# Fins stuck at their tops: the self-release height

## The model

**Lecturer.** The attempt on your sheet is wrong, and we shall go through it to find the line responsible. First we fix the model. Two identical fins of height $H$ and thickness $w$ are clamped to a rigid base, with a clear gap $d$ between their facing walls. The coordinate $z$ runs up from the base, and $u(z)$ is the deflection of either fin towards the other. The pair is mirror-symmetric. Above a height $\ell$ the fins lie flat against each other, so

$$u(z)=\delta=\frac d2\qquad\text{for }\ell\le z\le H. \tag{1}$$

**Student.** The contact lowers the energy by $G$ per unit contact area, counted once for the pair. I take the fins to be long, in plane strain, and give all energies per unit length along them.

**Lecturer.** The other premises are linear elasticity and thin-plate bending with small slopes, which means $w\ll\ell$ and $d\ll\ell$. There is no residual stress, no liquid and no force across an open gap, and the edge of the contact is free to move. The joined part is straight, so the bending energy of one fin is

$$U_1=\frac D2\int_0^\ell (u'')^2\,dz,\qquad D=\frac{E'w^3}{12}. \tag{2}$$

Primes on $u$ denote derivatives with respect to $z$, and $E'$ is the plane-strain modulus. The free part carries no load, so $u''''=0$ there, with $u(0)=u'(0)=0$ at the base.

**Student.** My fins are hydroxylated silicon with a given adhesion energy of 0.1 J/m². I assume $w$ = 8 nm, $d$ = 20 nm and $H$ = 100 nm, and I assume that the fin edges lie along the cube axes.

**Lecturer.** Then the results belong to that model geometry. Let $x$ run across the thickness. The strain along the fin length is zero, and the free walls require $\sigma_{xx}=C_{11}\varepsilon_{xx}+C_{12}\varepsilon_{zz}=0$. Inserting this in $\sigma_{zz}=C_{12}\varepsilon_{xx}+C_{11}\varepsilon_{zz}$ gives

$$E'=\frac{\sigma_{zz}}{\varepsilon_{zz}}=C_{11}-\frac{C_{12}^2}{C_{11}}.$$

With the compiled values $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa (Oses 2018), $E'$ = 141 GPa and $D$ = 6.01 × 10⁻¹⁵ N m.

## The wrong attempt

**Student.** I shall label the lines of the wrong attempt with W. Each fin is a cantilever pulled sideways by its neighbour at the point where they meet. A point force exerts no moment there, so

$$u(\ell)=\delta,\qquad u''(\ell)=0. \tag{W1}$$

With $s=z/\ell$, the cubic that meets these conditions and its energy are

$$u_{\rm W}=\frac\delta2\,(3s^2-s^3),\qquad U_{1,\rm W}=\frac{3D\delta^2}{2\ell^3}. \tag{W2}$$

I add the two fins, put $\delta=d/2$ and subtract the adhesion energy:

$$U_{\rm W}(\ell)=\frac{3Dd^2}{4\ell^3}-G\,(H-\ell). \tag{W3}$$

Setting $dU_{\rm W}/d\ell=0$ gives the free length

$$a_{\rm W}=\left(\frac{3E'w^3d^2}{16\,G}\right)^{1/4}\qquad\text{(wrong)}. \tag{W4}$$

That is 85.8 nm, less than $H$, so I concluded that the fins stay stuck over their top 14.2 nm. The dimensions are right, the stationary point is a minimum, and stiffer fins have a longer free part. What is there to object to?

## The symptom

**Lecturer.** None of those checks can detect a wrong positive factor in the bending energy. Compute the slope on both sides of the contact edge.

**Student.** Just below it, (W2) gives

$$\theta_{\rm W}=u_{\rm W}'(\ell)=\frac{3\delta}{2\ell},$$

which is 0.175 at $\ell=a_{\rm W}$. Just above it, (1) gives zero.

**Lecturer.** That is the symptom: your fin has a kink. If you remove the kink by letting the upper part continue straight with slope $\theta_{\rm W}$, each tip passes the midplane by $\theta_{\rm W}(H-a_{\rm W})$ = 2.49 nm, and the two fins occupy the same space.

**Student.** Then I keep the kink and round it off over a short distance. A short piece of fin can hardly store much energy.

**Lecturer.** The shorter it is, the more it stores. Let the slope fall from $\theta_{\rm W}$ to zero over a length $b$. The integral of $u''$ over that stretch is $-\theta_{\rm W}$, so the Cauchy–Schwarz inequality gives

$$\frac D2\int (u'')^2\,dz\;\ge\;\frac{D\theta_{\rm W}^2}{2b}=\frac{3\ell}{4b}\,U_{1,\rm W}.$$

For $b<3\ell/4$ the piece you left out stores more than everything you counted for that fin, and its energy diverges as $b\to0$.

## The faulty line

**Student.** But the zero-moment condition follows from minimising the energy. How can it be the mistake?

**Lecturer.** Look at how it follows. Change $u$ by a small function $\eta(z)$ that respects the clamp at the base. Two integrations by parts, with $u''''=0$, give the first-order change

$$\Delta U_1=D\,u''(\ell)\,\eta'(\ell)-D\,u'''(\ell)\,\eta(\ell). \tag{3}$$

With the end deflection fixed, $\eta(\ell)=0$. If the end can rotate, $\eta'(\ell)$ is arbitrary, and a minimum requires $u''(\ell)=0$. That describes a point contact. In a flat contact the end cannot rotate: finite bending energy requires a continuous slope, and the slope above the edge is zero. Then $\eta'(\ell)=0$, and (3) puts no condition on the curvature.

The faulty line is (W1). It has to read

$$u(\ell)=\delta,\qquad u'(\ell)=0. \tag{4}$$

Lines (W2) to (W4) are correct algebra applied to the wrong condition.

**Student.** Then there is a bending moment at the edge, and none in the straight part above it. What supplies the difference?

**Lecturer.** The other fin does. An adhering contact carries tension as well as compression, so it can transmit a couple. In thin-plate theory that couple is concentrated at the edge.

## The mended derivation

**Lecturer.** Keep the end slope $\theta$ general for a moment, so that both cases appear in one formula. The cubic with $u(\ell)=\delta$ and $u'(\ell)=\theta$ is

$$u=\delta\,(3s^2-2s^3)+\theta\ell\,(s^3-s^2). \tag{5}$$

Insert it in (2), integrate and complete the square:

$$U_1=\frac{2D}{\ell^3}\left(3\delta^2-3\delta\theta\ell+\theta^2\ell^2\right)=\frac{3D\delta^2}{2\ell^3}+\frac{2D}{\ell}\left(\theta-\frac{3\delta}{2\ell}\right)^2. \tag{6}$$

**Student.** My slope makes the square vanish. With $\theta=0$ it adds $9D\delta^2/(2\ell^3)$, so

$$U_1=\frac{6D\delta^2}{\ell^3},$$

four times my value. Could some other smooth shape arrive flat and cost less?

**Lecturer.** No. Any other shape that meets (4) and the clamp is the cubic plus a function $\eta$ whose value and slope vanish at both ends. The cross term in the energy is (3), which is then zero. What remains is the energy of the cubic plus $\tfrac D2\int_0^\ell(\eta'')^2dz$, which cannot be negative. The cubic also stays on its own side of the midplane, since for $\theta=0$

$$\delta-u=\delta\,(1-s)^2(1+2s)\ge0.$$

Now assemble the pair.

**Student.** Two fins with $\delta=d/2$ give

$$U(\ell)=\frac{3Dd^2}{\ell^3}-G\,(H-\ell). \tag{7}$$

The bending energy released per unit area of contact lost is

$$\Gamma(\ell)=-2\,\frac{dU_1}{d\ell}=\frac{9Dd^2}{\ell^4}=\frac{3E'w^3d^2}{4\ell^4}, \tag{8}$$

and $dU/d\ell=G-\Gamma$. The edge is at rest where $\Gamma=G$, at the free length

$$\boxed{a=\left(\frac{3E'w^3d^2}{4G}\right)^{1/4}} \tag{9}$$

This is a minimum, because $d^2U/d\ell^2=36Dd^2/\ell^5$ is positive.

**Lecturer.** Check it at the edge itself. Advance the edge by $d\ell$ while holding the end values $\delta$ and $\theta$. The added piece stores $\tfrac D2u''(\ell)^2d\ell$. At the old end the profile changes by $\eta=-\theta\,d\ell$ and $\eta'=-u''(\ell)\,d\ell$. Adding the contribution (3) and doubling for the pair gives

$$\Gamma=D\,u''(\ell)^2-2D\,u'''(\ell)\,\theta. \tag{10}$$

For flat contact $\theta=0$ and $u''(\ell)=-6\delta/\ell^2$, which reproduces (8). With the bending moment per unit length $M=Du''(\ell)$, the balance $\Gamma=G$ becomes $|M|=\sqrt{GD}$, here 2.45 × 10⁻⁸ N m per metre of fin.

**Student.** So a flat contact balances its adhesion through the edge moment, and I had set that moment to zero. My whole release rate came from the second term of (10), which is proportional to the kink.

## Why the free length is a release height

**Student.** Equation (9) does not contain $H$. Why should it tell me which fins let go?

**Lecturer.** Because the edge has to lie on the fin, $\ell\le H$. Write

$$\frac{dU}{d\ell}=G\left[1-\left(\frac a\ell\right)^4\right].$$

If $H>a$, the minimum is accessible and the fins are joined over a length $H-a$. If $H<a$, the derivative is negative for every allowed $\ell$, so the energy falls as the edge climbs, until no contact area is left. Fins with $H<a$ cannot remain stuck in the flat-contact state.

**Student.** But when the edge reaches the top, the tips can rotate. Isn't my point contact right after all?

**Lecturer.** At $\ell=H$ it is the right shape for touching tips. By (6) the energy falls further as $\theta$ grows from zero to $3\delta/(2H)$. But that state has no contact area and therefore gains no adhesion energy. Holding it needs a force $3D\delta/H^3$ per unit length on each tip, and our premises supply none, so the energy goes on falling as the fins straighten. An attraction across the open gap would be a different premise and would need its own criterion. Your line (W3) combined the bending energy of a point contact with the adhesion energy of a flat one.

**Student.** And does $H>a$ mean that the stuck pair has less energy than the upright pair?

**Lecturer.** That takes a greater height. The upright pair has zero energy. At $\ell=a$ the bending term in (7) equals $Ga/3$, so

$$U(a)=G\left(\frac{4a}{3}-H\right).$$

For $a<H<4a/3$ the stuck state is metastable: it is a local minimum that lies above the upright state. For $H>4a/3$, here 162 nm, it lies below the upright state.

## The size of the error

**Student.** My bending energy was too small by a factor of 4, and the length contains its fourth root:

$$\frac{a_{\rm W}}{a}=4^{-1/4}=\frac1{\sqrt2}.$$

So my release height is 29.3 % too low, whatever the values of $E'$, $w$, $d$ and $G$. For these fins it falls short by 35.5 nm.

**Lecturer.** And for every height between $a_{\rm W}$ and $a$ the verdict is reversed. Yours lies in that interval. We can also solve (9) for the gap above which flat contact is impossible at a given height,

$$d_{\rm c}=\left(\frac{4GH^4}{3E'w^3}\right)^{1/2},$$

whereas (W4) gives twice this value. For the model silicon fins, with $G$ = 0.1 J/m² and $H$ = 100 nm, the comparison is:

| Quantity | Point-contact conditions (wrong) | Flat-contact conditions |
|---|---|---|
| Self-release height | 85.8 nm | 121 nm |
| Release rate as $\ell\to H$ | 0.0541 J/m², below $G$ | 0.217 J/m², above $G$ |
| Verdict at a gap of 20 nm | stuck over 14.2 nm | flat contact peels away |
| Gap above which flat contact is impossible | 27.2 nm | 13.6 nm |

**Student.** Then at least I erred on the cautious side: I would have asked for twice the gap that is needed.

**Lecturer.** For that question, yes. But suppose you use the formula backwards, to find the adhesion from the free length of a taller, stuck pair. The fourth root no longer softens the error. From a free length of 121 nm, equation (9) returns 0.1 J/m², while (W4) returns 0.0250 J/m². You would underestimate the adhesion energy by the full factor of 4.

The balance $\Gamma=G$ shows both errors when we plot the release rate (8) and your point-contact rate against $\ell$, for $w$ = 8 nm and $d$ = 20 nm. Your curve lies a factor of 4 too low everywhere, so it meets $G$ = 0.1 J/m² at $a_{\rm W}$ = 85.8 nm instead of $a$ = 121 nm, a length that only taller fins can reach. At the top of your fins, $\ell=H$ = 100 nm, the two curves lie on opposite sides of $G$, which is the reversed verdict.

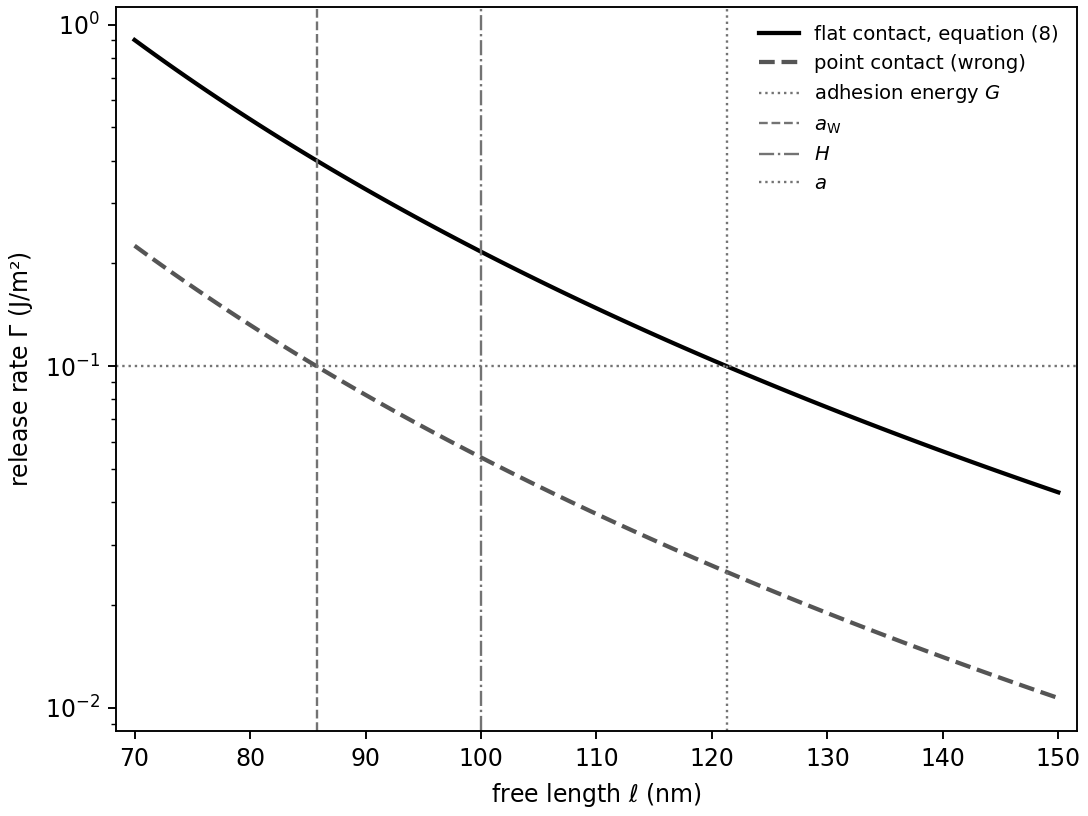

